Dear colleague,

The broadening of boron markers below a converting boride layer determines the conversion time, the surface recombination length and the total extra boron $Dt$. Here is how to extract them, with their errors.

Take a silicon film of thickness $W=600$~nm with a marker at a depth of 300~nm. A thin boron-rich layer with $Q_B=1 \times 10^{16}\,\mathrm{cm^{-2}}$ is deposited above the marker and capped with silicon, so that it lies at depth $h$. Anneals at $1000\,^\circ$C, with instantaneous ramps, increase the variance of the marker profile by $w$. The following readings are made up for the exercise and rounded.

\begin{center}
\begin{tabular}{cccc}
reading & layer depth (nm) & time (s) & $w$ (nm$^2$)\\
\hline
$w_0$ & no layer & $2t_1=120$ & 360\\
$w_1$ & $h_1=10$ & $t_1=60$ & 700\\
$w_2$ & $h_1$ & $2t_1$ & 1040\\
$w_3$ & $h_2=40$ & $2t_1$ & 1870\\
$w_4$ & $h_2$ & $t_1$ & 1320
\end{tabular}
\end{center}

Each has an independent standard error $\epsilon=10\,\mathrm{nm^2}$. I treat depths, times and $Q_B$ as free of error.

\textbf{The model.} The layer converts by first-order kinetics with time constant $\tau$, emits $\theta$ interstitials per boron atom, and neither blocks nor absorbs them. The interstitials have constant diffusivity $D_I$ and equilibrium concentration $C_I^*$. They have no bulk sinks, are reflected at depth $x=W$, and recombine at the surface $x=0$ with velocity $D_I/L$, which defines $L$. All samples share these parameters. The excess $u=C_I-C_I^*$ starts from zero and obeys
\begin{equation}
\partial_t u=D_I\,\partial_x^2u+g(t)\,\delta(x-h),\qquad g(t)=\frac{\theta Q_B}{\tau}e^{-t/\tau},
\label{eq:pde}
\end{equation}
with $L\,\partial_xu=u$ at $x=0$ and $\partial_xu=0$ at $x=W$.

A steady unit source sends its whole flux to the surface. Then $u$ is flat below the layer, has slope $1/D_I$ above it, and equals $L/D_I$ at the surface:
\begin{equation}
G(x,h)=\frac{\min(x,h)+L}{D_I}.
\end{equation}
The relaxation times of the film are the eigenvalues of this kernel. They are positive, so none exceeds their sum, $t_r=\int_0^W G(x,x)\,dx=W(W/2+L)/D_I$. For $\tau\gg t_r$ and $t\gg t_r$ the excess follows the source, $u=gG$. The supersaturation $S=C_I/C_I^*$ then has, for $x\ge h$, the plateau
\begin{equation}
S-1=\frac{\theta Q_B(h+L)}{\tau D_IC_I^*}\,e^{-t/\tau}.
\label{eq:plateau}
\end{equation}

I take the marker to be dilute, to stay within the plateau, to leave $u$ undisturbed and to diffuse through interstitials alone, with diffusivity $D_B^*S$. Integrate Eq.~(\ref{eq:pde}) over all time. Since $u$ vanishes at both ends, $\int_0^\infty u\,dt$ solves the steady problem with source $\theta Q_B$. The total extra $Dt$ is therefore
\begin{equation}
A(h)=D_B^*\int_0^\infty(S-1)\,dt=\frac{D_B^*\,\theta Q_B(h+L)}{D_IC_I^*},
\end{equation}
independent of $\tau$; this step does not need $t_r\ll\tau$. The variance grows at the rate $2D_B^*S$, so Eq.~(\ref{eq:plateau}) gives
\begin{equation}
w=2D_B^*t+Y,\qquad Y=2\left(1-e^{-t/\tau}\right)A(h).
\end{equation}
Your readings thus contain $\theta$ and $D_IC_I^*$ through the single ratio $\kappa=\theta/(D_IC_I^*)$.

\textbf{The inversion.} The control gives $D_B^*=w_0/(4t_1)$. Subtracting it leaves $Y_1=w_1-w_0/2$, $Y_2=w_2-w_0$ and $Y_3=w_3-w_0$. With $q=e^{-t_1/\tau}$ we have $Y_2/Y_1=1+q$ and $Y_3/Y_2=(h_2+L)/(h_1+L)$. Writing $\Delta=w_3-w_2$ and $A_1=A(h_1)$,
\begin{equation}
\begin{aligned}
q&=\frac{Y_2}{Y_1}-1, & \tau&=-\frac{t_1}{\ln q}, & L&=\frac{h_2Y_2-h_1Y_3}{\Delta},\\
A_1&=\frac{Y_1}{2(1-q)}, & \kappa&=\frac{\Delta}{2D_B^*Q_B(h_2-h_1)(1-q^2)}.
\end{aligned}
\label{eq:inverse}
\end{equation}
Positive $\tau$ and $L$ require $1<Y_2/Y_1<2$ and $1<Y_3/Y_2<h_2/h_1$. The data satisfy both, with $q=0.308$.

\textbf{The errors.} The shared control correlates the $Y_i$, so I differentiate Eq.~(\ref{eq:inverse}) with respect to the independent readings:
\begin{equation}
\begin{aligned}
dq&=\frac{dw_2-(1+q)\,dw_1-\tfrac{1}{2}(1-q)\,dw_0}{Y_1},\qquad d\tau=\frac{\tau^2}{t_1q}\,dq,\\
dL&=\frac{(h_2+L)\,dw_2-(h_1+L)\,dw_3-(h_2-h_1)\,dw_0}{\Delta},\\
dA_1&=\frac{dw_2-2q\,dw_1-(1-q)\,dw_0}{2(1-q)^2},\\
\frac{d\kappa}{\kappa}&=\frac{dw_3-dw_2}{\Delta}-\frac{dw_0}{w_0}+\frac{2q\,dq}{1-q^2}.
\end{aligned}
\end{equation}
Insert $dq$ and collect the coefficient of each $dw_i$. To first order, a standard error $\sigma$ is $\epsilon$ times the root of the sum of the squared coefficients. This yields
\begin{equation}
\begin{aligned}
D_B^*&=(1.50\pm0.04)\,\mathrm{nm^2/s}, & \tau&=(50.9\pm4.5)\,\mathrm{s},\\
L&=(14.6\pm0.8)\,\mathrm{nm}, & A_1&=(376\pm14)\,\mathrm{nm^2},\\
\kappa&=(0.102\pm0.004)\,\mathrm{nm\,s}.
\end{aligned}
\end{equation}
The control contributes 70\% of the variance of $\kappa$, so it is the reading to improve first for this parameter. Under the thinner cap the plateau, extrapolated to $t=0$, has $S-1=A_1/(D_B^*\tau)=4.9$.

With an assumed $D_IC_I^*=2 \times 10^{6}\,\mathrm{cm^{-1}s^{-1}}$, the model's yield is $\theta=0.0204\pm0.0008$, and it scales in proportion to that assumption. An assumed $D_I=1 \times 10^{-8}\,\mathrm{cm^2/s}$ gives $t_r=0.19$~s, below one hundredth of both $\tau$ and $t_1$, consistent with the quasi-steady premise.

\textbf{A check.} The unused reading tests whether $Y$ factorises into functions of depth and time, which requires $\rho=w_4-w_0/2-Y_1Y_3/Y_2$ to vanish. With $r=Y_3/Y_2$ and $p=Y_1/Y_2$,
\begin{equation}
d\rho=dw_4-r\,dw_1+rp\,dw_2-p\,dw_3+(r-1)\left(\tfrac{1}{2}-p\right)dw_0 .
\end{equation}
The data give $\rho=(-15\pm31)\,\mathrm{nm^2}$, zero within one standard error.

\textbf{Your next anneal.} Substituting $Y_1=2(1-q)A_1$ in the error of $\tau$ gives
\begin{equation}
\frac{\sigma_\tau}{\tau}=\frac{\epsilon}{A_1}\,
\frac{\sqrt{1+(1+q)^2+(1-q)^2/4}}{2q\,(1-q)\,|\ln q|}.
\end{equation}
At fixed $\epsilon$ this is smallest for $t_1=1.55\,\tau$, or about 79~s. For $t_1/\tau\to\infty$ it diverges, while the error of $A_1$ tends to $\epsilon/\sqrt{2}$: anneals that outlast the conversion measure the total extra $Dt$ and lose the information on $\tau$.

The choice of anneal time thus trades one error against the other, as the plot of the first-order relative errors of $\tau$ and $A_1$ against $t_1/\tau$ shows for fixed $\epsilon=10\,\mathrm{nm^2}$ and $A_1=376\,\mathrm{nm^2}$. The error of $A_1$ falls steadily towards 1.9\%, while that of $\tau$ passes through a broad minimum of 8.3\%. Your present anneal, at $t_1/\tau=1.18$, gives 8.9\% for $\tau$ and is already close to that minimum.

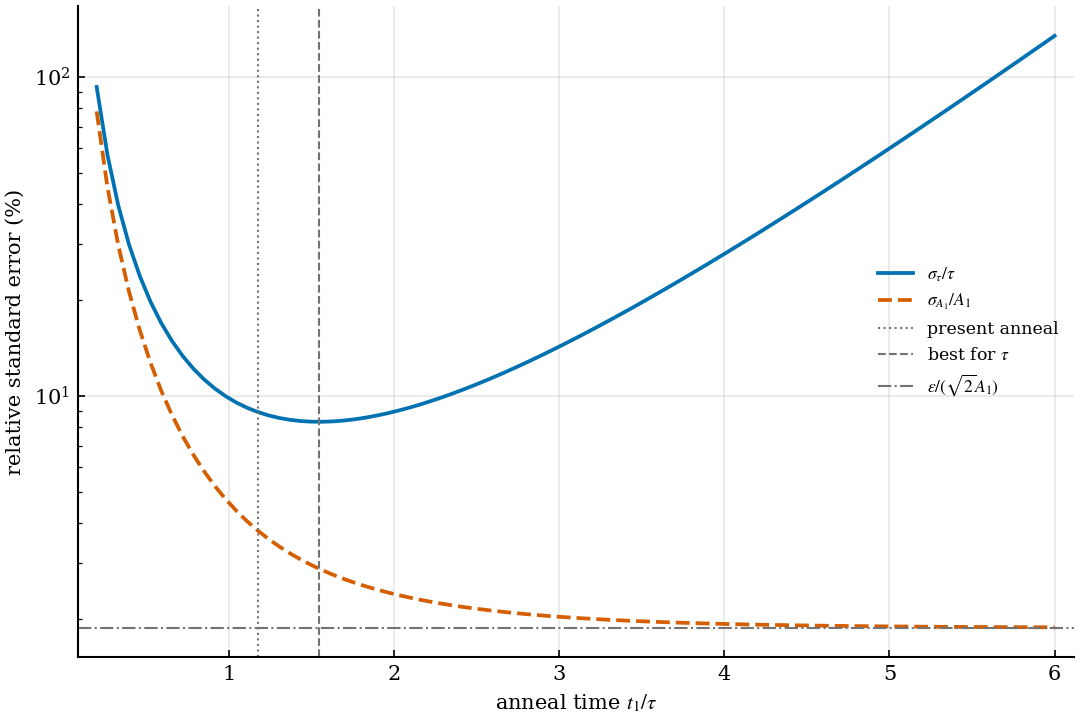

